\section{Nickel-free precipitates and the alloy consumed per nickel atom}
\label{app:nifree}

When $\mathrm{Si}_{1-x}\mathrm{Ge}_{x}$ reacts with nickel to form the monogermanosilicide $\mathrm{Ni(Si}_{1-u}\mathrm{Ge}_{u})$ and germanium-rich precipitates $\mathrm{Si}_{1-z}\mathrm{Ge}_{z}$, with $u<x<z$, conservation of atoms gives the alloy consumption
\begin{equation}
\nu_0=\frac{z-u}{z-x}
\label{eq:nu0}
\end{equation}
in group-IV atoms per nickel atom. Without segregation, $u=x$ and the value is one. Equation~\eqref{eq:nu0} assumes that the precipitates contain no nickel. This appendix locates that assumption in the derivation and derives the correction that follows when it is dropped.

\subsection{Where the assumption enters}

Let $n_{\mathrm a}$ be the number of group-IV atoms (Si and Ge together) taken from the alloy. Of these, $n_{\mathrm s}$ end up in the germanosilicide and $n_{\mathrm p}$ in the precipitates. Atoms in the precipitates count as consumed, since they have left the original alloy. The compositions $x$, $u$ and $z$ are germanium fractions among the group-IV atoms of the respective phase. All material in the two products comes from the consumed alloy and the supplied nickel, and none is lost. The balances of group-IV atoms and of germanium are then
\begin{align}
n_{\mathrm a}&=n_{\mathrm s}+n_{\mathrm p},
\label{eq:iv}\\
x\,n_{\mathrm a}&=u\,n_{\mathrm s}+z\,n_{\mathrm p}.
\label{eq:ge}
\end{align}
Inserting \eqref{eq:iv} into \eqref{eq:ge} gives $(x-u)\,n_{\mathrm s}=(z-x)\,n_{\mathrm p}$, and hence
\begin{equation}
\frac{n_{\mathrm p}}{n_{\mathrm s}}=r,\qquad
r=\frac{x-u}{z-x},\qquad
\frac{n_{\mathrm a}}{n_{\mathrm s}}=1+r=\frac{z-u}{z-x}.
\label{eq:ratios}
\end{equation}

Nickel has not been counted so far. The monogermanosilicide holds one nickel atom per group-IV atom, so $n_{\mathrm s}$ is also the number of nickel atoms in that phase. The last ratio in \eqref{eq:ratios} is therefore the consumption per nickel atom \emph{in the germanosilicide}. To read it as the consumption per nickel atom \emph{supplied}, one must set $n_{\mathrm{Ni}}=n_{\mathrm s}$, where $n_{\mathrm{Ni}}$ is the total number of reacted nickel atoms. This is the step that requires nickel-free precipitates.

\subsection{The correction}

Let the precipitates hold $y$ nickel atoms per group-IV atom, with $0\le y\le 1$, while $x$, $u$ and $z$ keep their values. The balances \eqref{eq:iv} and \eqref{eq:ge} are unchanged, and the nickel balance becomes
\begin{equation}
n_{\mathrm{Ni}}=n_{\mathrm s}+y\,n_{\mathrm p}=n_{\mathrm s}\,(1+ry).
\label{eq:ni}
\end{equation}
Dividing $n_{\mathrm a}=(1+r)\,n_{\mathrm s}$ by \eqref{eq:ni} gives the consumption per supplied nickel atom,
\begin{equation}
\nu(y)=\frac{n_{\mathrm a}}{n_{\mathrm{Ni}}}
=\frac{1+r}{1+ry}
=\frac{z-u}{(z-x)+y\,(x-u)}.
\label{eq:nuy}
\end{equation}
At $y=0$ this is \eqref{eq:nu0}. With the identity $1/(1+a)=1-a+a^2/(1+a)$ for $a=ry$, it separates into
\begin{equation}
\nu(y)=\nu_0\left[1-ry+\frac{(ry)^2}{1+ry}\right].
\label{eq:expansion}
\end{equation}
The first correction is thus
\begin{equation}
\delta\nu=-\nu_0\,r\,y=-\frac{(z-u)(x-u)}{(z-x)^2}\,y .
\label{eq:first}
\end{equation}
It is negative for $y>0$: nickel held in the precipitates is unavailable to the germanosilicide, so a given supply of nickel converts less alloy. The last term in \eqref{eq:expansion} is positive, so the first-order estimate lies below the full result.

The relative reduction has a direct meaning. From \eqref{eq:ni} and \eqref{eq:nuy},
\begin{equation}
1-\frac{\nu(y)}{\nu_0}=\frac{ry}{1+ry}=\frac{y\,n_{\mathrm p}}{n_{\mathrm{Ni}}},
\label{eq:share}
\end{equation}
which is the share of the supplied nickel that resides in the precipitates.

The extra consumption, measured from the segregation-free value of one, is
\begin{equation}
\nu(y)-1=\frac{r(1-y)}{1+ry}.
\label{eq:excess}
\end{equation}
It vanishes at $y=1$, even though the germanium is still unevenly distributed. Both products then contain one nickel atom per group-IV atom, and the total count must be one to one. The extra consumption therefore stems from group-IV atoms set aside without a nickel partner. Relative to its value $r$ at $y=0$, the extra consumption falls by the fraction
\begin{equation}
1-\frac{\nu(y)-1}{r}=\frac{(1+r)\,y}{1+ry}=y\,\nu(y),
\label{eq:fall}
\end{equation}
which is $\nu_0y$ to first order. The corresponding first-order fraction for the total consumption is $ry$. The extra part is thus more sensitive than the total by the factor $\nu_0/r=(z-u)/(x-u)$.

\subsection{Size for nearly pure germanium precipitates}

Take $x=0.30$, $u=0.20$ and $z=0.95$. Then $r=0.1538$ and $\nu_0=1.1538$: with nickel-free precipitates, each nickel atom consumes 1.1538 group-IV atoms, of which 0.1538 go into precipitates.

For the correction, let the nickel content of the precipitates have the assumed value $y=0.05$. Equation~\eqref{eq:first} gives a decrease of 0.0089 group-IV atoms per nickel atom, so that $\nu_0+\delta\nu=1.1450$. The full expression \eqref{eq:nuy} gives $\nu=1.1450$. To first order, the total consumption falls by 0.77\,\% and the extra consumption by 5.8\,\%; the ratio of these two reductions is 7.5.

Table~\ref{tab:nickel} repeats the calculation for two further assumed nickel contents. Its last column is the fractional loss of extra consumption from \eqref{eq:fall}, without expansion in $y$.

The full consumption $\nu(y)$ comes down to the segregation-free value of one only at $y=1$, whereas the first-order estimate $\nu_0+\delta\nu$ already crosses it at $y=0.87$. Both are plotted against the nickel content $y$ of the precipitates, with $x=0.30$, $u=0.20$ and $z=0.95$ held fixed.

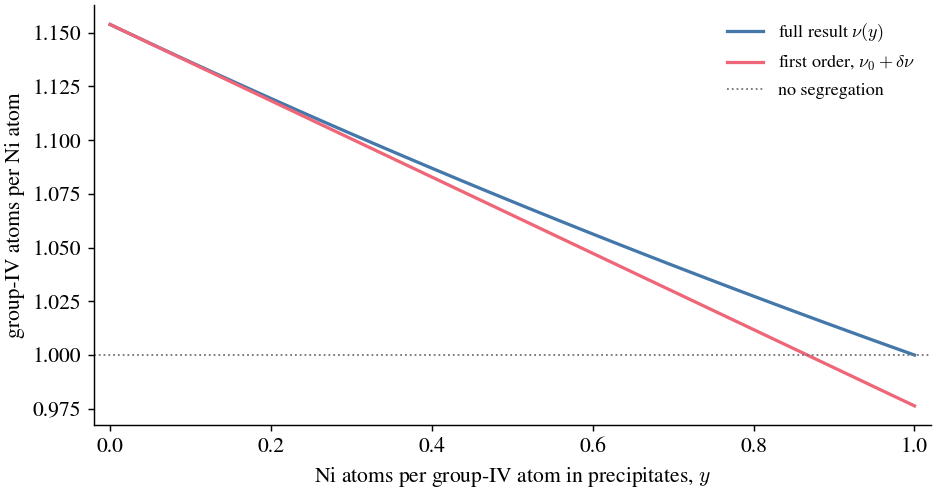

\begin{table}[ht]
\centering
\caption{Alloy consumption per supplied nickel atom for three assumed nickel contents $y$ of the precipitates, at the compositions given in the text.}
\label{tab:nickel}
\begin{tabular}{cccc}
\hline
$y$ & $\nu_0+\delta\nu$ & $\nu(y)$ & loss of extra consumption (\%) \\
\hline
0.05 & 1.1450 & 1.1450 & 5.7 \\
0.10 & 1.1361 & 1.1364 & 11.4 \\
0.20 & 1.1183 & 1.1194 & 22.4 \\
\hline
\end{tabular}
\end{table}

The same correction can be expressed as a depth. For a laterally uniform reaction, let $\Phi$ be the number of reacted nickel atoms per area and $n_0$ the number of group-IV atoms per volume of the original alloy. The consumed depth is
\begin{equation}
d=\frac{\nu\,\Phi}{n_0},
\label{eq:depth}
\end{equation}
so at fixed $\Phi$ and $n_0$ the relative change of $d$ equals that of $\nu$. For a model layer with assumed values $\Phi=500\,\mathrm{nm^{-2}}$ and $n_0=50\,\mathrm{nm^{-3}}$, nickel-free precipitates give $d=11.54$\,nm. With $y=0.05$ the depth is 11.45\,nm, a decrease of 0.088\,nm. In this model, the precipitates' nickel changes the consumed depth by less than one per cent, while it removes more than five per cent of the extra depth caused by segregation.